# How fast does the closure point climb in an inhibitor gradient?

**Student:** A trench is being filled by electroless deposition, with an inhibitor that is more concentrated near the mouth than near the floor. You assign an upward speed to the point where the two walls meet. But the walls grow sideways. What moves upward?

**Lecturer:** A geometric point moves: the lowest place on the centreline that is still open. Each height closes at its own time. If higher places close later, the boundary between closed and open travels upward. Its speed follows from the closure time as a function of height, so that function comes first.

Let $z$ be the height above the trench floor, positive upward, and let $w$ be the initial width. The premises are these.

1. The walls start vertical and parallel, and the trench is uniform along its length. Deposition starts everywhere at $t=0$.
2. The inhibitor concentration next to the surface is a prescribed smooth function $c(z)$ with $c'(z)=dc/dz>0$. It stays frozen while the trench fills.
3. The inhibitor adsorbs on equivalent sites, one molecule per site, without interaction between sites, and adsorption equilibrium holds.
4. Covered sites grow no metal. A surface without inhibitor grows along its normal at rate $v_0$, the same everywhere and at all times.

**Student:** Then the rate law has to come out of premises 3 and 4. I won't accept it as a fifth premise.

**Lecturer:** Let $\theta$ be the covered fraction, $k_a$ the adsorption constant and $k_d$ the desorption constant. Equilibrium equates the two rates:

$$k_a c(1-\theta)=k_d\theta .$$

With $K=k_a/k_d$ this gives $\theta=Kc/(1+Kc)$. The free fraction is $1-\theta=1/(1+Kc)$, so the growth rate along the surface normal is

$$v(z)=v_0(1-\theta)=\frac{v_0}{1+Kc(z)} .$$

Since $c$ rises with $z$, $v$ falls with $z$: the lower wall grows faster.

**Student:** Premise 2 bothers me. The inhibitor is a slowly diffusing polymer, but slow isn't stationary.

**Lecturer:** Freezing the profile is a premise, and it covers both diffusion and the liquid displaced by the deposit. We can still bound what a drift does to a closure time. For walls that advance horizontally, a changing concentration $\tilde c(z,t)$ closes height $z$ at the time $\tilde t$ for which

$$\int_0^{\tilde t}\frac{v_0\,dt'}{1+K\tilde c(z,t')}=\frac w2 .$$

Suppose $1+K\tilde c$ stays within a fraction $\epsilon<1$ of its frozen value $1+Kc$. Then the integrand lies between $v/(1+\epsilon)$ and $v/(1-\epsilon)$, so $\tilde t$ lies between $(1-\epsilon)$ and $(1+\epsilon)$ times the frozen closure time $w/(2v)$. This bounds the times at each height. It doesn't bound their derivative with respect to height, so for the speed I keep the profile frozen.

## From wall motion to closure time

**Student:** You said "advance horizontally". Growth is along the normal, and a wall that grows faster at the bottom tilts.

**Lecturer:** Let $s(z,t)$ be the horizontal thickness on the left wall, with $s(z,0)=0$. If the surface is tilted from the vertical by an angle $\varphi$, then $\tan\varphi=|\partial s/\partial z|$. A normal advance $v\,dt$ shifts the surface horizontally by $v\,dt/\cos\varphi$. Hence

$$\frac{\partial s}{\partial t}=v(z)\sqrt{1+\left(\frac{\partial s}{\partial z}\right)^2}.$$

Now comes the fifth premise: the walls stay nearly vertical, meaning $(\partial s/\partial z)^2\ll1$. Replacing the root by 1 gives

$$\frac{\partial s}{\partial t}=v(z),\qquad s(z,t)=v(z)\,t .$$

The right wall is the mirror image. The two surfaces meet when each has covered half the width, $s=w/2$:

$$t(z)=\frac{w}{2v(z)}=\frac{w\,[1+Kc(z)]}{2v_0}.$$

**Student:** You assumed a small slope and then used the result. Is that consistent?

**Lecturer:** We compute the slope that the solution itself produces:

$$\frac{\partial s}{\partial z}=t\,\frac{dv}{dz}=-\,t\,\frac{v_0Kc'}{(1+Kc)^2}.$$

Its magnitude grows in proportion to $t$, so at each height it is largest at closure. Inserting $t=w(1+Kc)/(2v_0)$ gives

$$\sigma(z)=\left|\frac{\partial s}{\partial z}\right|_{\text{closure}}=\frac{wKc'}{2(1+Kc)} .$$

The premise is therefore $\sigma^2\ll1$, a condition on given quantities.

## From closure time to front speed

**Student:** Now you want to divide a height by a time. Which height, and which time?

**Lecturer:** A small height difference, and the difference between its closure times. Because $c'>0$,

$$\frac{dt}{dz}=\frac{wKc'(z)}{2v_0}>0 .$$

So $t(z)$ is strictly increasing and has a differentiable inverse $z_c(t)$, the height of the closure point at time $t$. The derivative of an inverse function is the reciprocal derivative:

$$\boxed{V(z)=\frac{dz_c}{dt}=\frac{2v_0}{wK\,c'(z)}}$$

The speed is positive, so closure moves upward.

**Student:** The concentration itself has dropped out. Shouldn't a heavily inhibited region slow the front down?

**Lecturer:** It delays closure, but the speed depends on how the delay changes with height. Under this rate law the delay is linear in $c$. Adding the same constant to $c$ everywhere adds the same waiting time at every height and leaves all time differences unchanged.

**Student:** Then a steeper inhibitor gradient makes the front slower. I would have expected a stronger gradient to drive the filling upward faster.

**Lecturer:** A steeper gradient separates the closure times of neighbouring heights more strongly. The front then needs more time for the same distance. In the opposite limit, $c'\to0$, all heights close at once, and $V$ grows without bound.

**Student:** Without bound? Metal can't grow faster than $v_0$.

**Lecturer:** No piece of metal travels at $V$. Compare the two speeds:

$$\frac{V}{v}=\frac{2(1+Kc)}{wKc'}=\frac1\sigma .$$

Two surfaces that meet at a small angle have an intersection point that runs faster than either surface. The smaller the slope, the larger the ratio of the point's speed to the wall's.

**Student:** And how do you know that the liquid above the front isn't sealed in?

**Lecturer:** We compute the gap. When the front is at a height with concentration $c_f$, the time is $w(1+Kc_f)/(2v_0)$. At another height the remaining gap is

$$w-2v\,t=w-w\,\frac{1+Kc_f}{1+Kc(z)}=\frac{wK\,[c(z)-c_f]}{1+Kc(z)} .$$

Above the front $c(z)>c_f$, so the gap is positive all the way to the mouth. With the opposite gradient, $c'<0$, the same expression is positive below the front: the mouth would close first and liquid would be enclosed.

## The floor grows too

**Student:** You have treated a trench without a bottom. The floor also collects metal.

**Lecturer:** Let the floor follow the same rate law. Its surface is horizontal, and all of it sees the same concentration, so it stays horizontal. It reaches height $z$ after the time $\int_0^z dz'/v(z')$. Compare this with closure by the walls:

$$F(z)=\int_0^z\frac{dz'}{v(z')}-\frac{w}{2v(z)} .$$

At the floor, $F(0)=-w/(2v(0))<0$, so the floor deposit wins there. Since $d(1/v)/dz=Kc'/v_0$,

$$F'(z)=\frac1v-\frac{wKc'}{2v_0}=\frac{1-\sigma}{v} .$$

For $\sigma<1$, $F$ increases, so it has at most one zero $z_*$. Above $z_*$ the walls meet before the floor deposit arrives, and the formula for $V$ applies from $z_*$ to the mouth.

For a linear profile, put $a_0=1+Kc(0)$, $b=wKc'/2$ and $z=\zeta w/2$. Multiplied by $2v_0/w$, the condition $F=0$ becomes

$$a_0\zeta+\tfrac12b\zeta^2=a_0+b\zeta,$$

or $b\zeta^2+2(a_0-b)\zeta-2a_0=0$. The positive root gives

$$z_*=\frac w2\;\frac{\sqrt{a_0^2+b^2}-a_0+b}{b} .$$

## What did the dropped root cost?

**Student:** I still want to know what replacing the square root by 1 does to $V$. "Much less than one" isn't an error estimate.

**Lecturer:** For a linear profile we can solve the equation with the root kept. Let $T(x,z)$ be the time at which the left deposit reaches the point at horizontal distance $x$ from the original wall. Then $s(z,T(x,z))=x$. Differentiating with respect to $x$ and $z$ gives

$$\frac{\partial s}{\partial t}\frac{\partial T}{\partial x}=1,\qquad \frac{\partial s}{\partial z}+\frac{\partial s}{\partial t}\frac{\partial T}{\partial z}=0 .$$

Solve for the two derivatives of $T$, square and add. With the full equation for $\partial s/\partial t$,

$$\left(\frac{\partial T}{\partial x}\right)^2+\left(\frac{\partial T}{\partial z}\right)^2=\frac{1+(\partial s/\partial z)^2}{(\partial s/\partial t)^2}=n(z)^2,\qquad n=\frac1v=n_0+gz,$$

where $n_0=a_0/v_0$ and $g=Kc'/v_0$. I give the solution with a parameter $p$ and $\xi=gx/p$:

$$z=\frac{p\cosh\xi-n_0}{g},\qquad T=\frac{p^2}{2g}\left(\xi+\sinh\xi\cosh\xi\right).$$

**Student:** That came from nowhere. Prove it.

**Lecturer:** Vary $x$ and $p$. From $d\xi=(g\,dx-\xi\,dp)/p$,

$$dz=\sinh\xi\,dx+\frac{\cosh\xi-\xi\sinh\xi}{g}\,dp,$$

$$dT=p\cosh^2\xi\,dx+\frac pg\sinh\xi\,(\cosh\xi-\xi\sinh\xi)\,dp .$$

In the second line I used $\xi-\xi\cosh^2\xi=-\xi\sinh^2\xi$. Now form $p\,dx+p\sinh\xi\,dz$. Its $dx$ part is $p(1+\sinh^2\xi)=p\cosh^2\xi$, and its $dp$ part agrees with that of $dT$. Therefore

$$dT=p\,dx+p\sinh\xi\,dz,\qquad \frac{\partial T}{\partial x}=p,\quad\frac{\partial T}{\partial z}=p\sinh\xi .$$

The squares add up to $p^2\cosh^2\xi=n^2$, as required. At $x=0$ we have $\xi=0$ and $T=0$, so the initial condition holds, and $p$ is the value of $n$ at the starting height on the wall.

**Student:** Could two values of $p$ lead to the same point?

**Lecturer:** Starting heights on the wall have $p\ge n_0$. If $gw/2<n_0$, then $\xi<1$ in the left half of the trench, so $\xi\tanh\xi<1$ and $\cosh\xi-\xi\sinh\xi>0$. At fixed $x$, the height then increases with $p$, and each point reached has one $p$.

On the centreline $x=w/2$, write $U=gw/(2p)$. The closure speed with the root kept is

$$V_{\text{full}}=\frac{1}{\partial T/\partial z}=\frac1{p\sinh U},$$

while the boxed result is $V=2/(gw)=1/(pU)$. Their ratio is

$$\frac{V_{\text{full}}}{V}=\frac{U}{\sinh U}=1-\frac{U^2}{6}+\dots$$

The correction is of second order in $U$. Since $n=p\cosh U$ on the centreline, $\sigma=gw/(2n)=U/\cosh U$, so it is also of second order in the slope.

## A deep silicon trench

**Student:** Put in numbers, and let me see the premises tested.

**Lecturer:** Take a model trench etched in silicon, 1000 nm wide and 10000 nm deep. Silicon enters through this geometry. For the metal and the slowly diffusing polymer I assume $v_0=$ 0.5 nm/s, $K=$ 2 × 10⁻¹⁵ cm³, and a frozen linear profile from 2 × 10¹⁴ cm⁻³ at the floor to 10¹⁵ cm⁻³ at the mouth. The concentrations count polymer molecules.

The product $Kc$ rises from 0.400 to 2, so $wKc'=$ 0.160. The closure speed is

$V=2v_0/(wKc')=$ **6.25 nm/s**.

The closure times are:

| Height above floor (nm) | $1+Kc$ | Closure time (s) |
|---|---|---|
| 2500 | 1.80 | 1800 |
| 5000 | 2.20 | 2200 |
| 7500 | 2.60 | 2600 |
| 10000 | 3 | 3000 |

Equal steps in height take equal times, because $c'$ is constant.

The closure point climbs by the same height from each curve to the next, and above it the gap widens all the way to the mouth. Plotted is the remaining gap $w-2vt$, set to zero where the walls have met, at the first three closure times in the table. The width $w=$ 1000 nm, $v_0=$ 0.5 nm/s, $K=$ 2 × 10⁻¹⁵ cm³ and the linear inhibitor profile are held fixed.

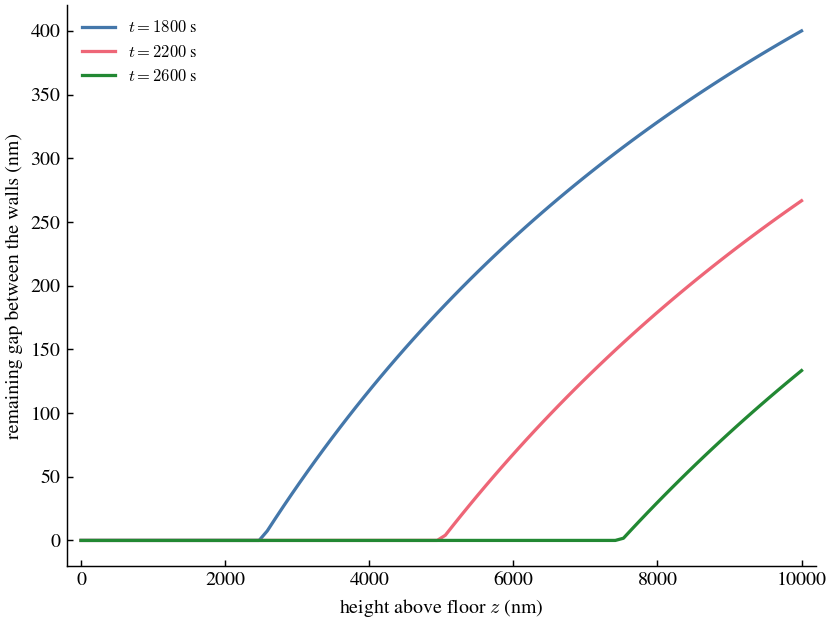

**Student:** And the floor, the slope and the open mouth?

**Lecturer:** The floor deposit leads up to $z_*=$ 514 nm. Above that height the walls close first. At mid-height the slope at closure is $\sigma=$ 0.0364, and the wall there grows at 0.227 nm/s, so the front runs 27.5 times as fast as the wall. When the front passes mid-height, the mouth is still open by 267 nm.

For the dropped root, solving $p\cosh(gw/2p)=n$ at mid-height gives $U=$ 0.0364. The speed with the root kept is lower than $V$ by 0.022 percent. For this model trench, the closure point climbs at 6.25 nm/s.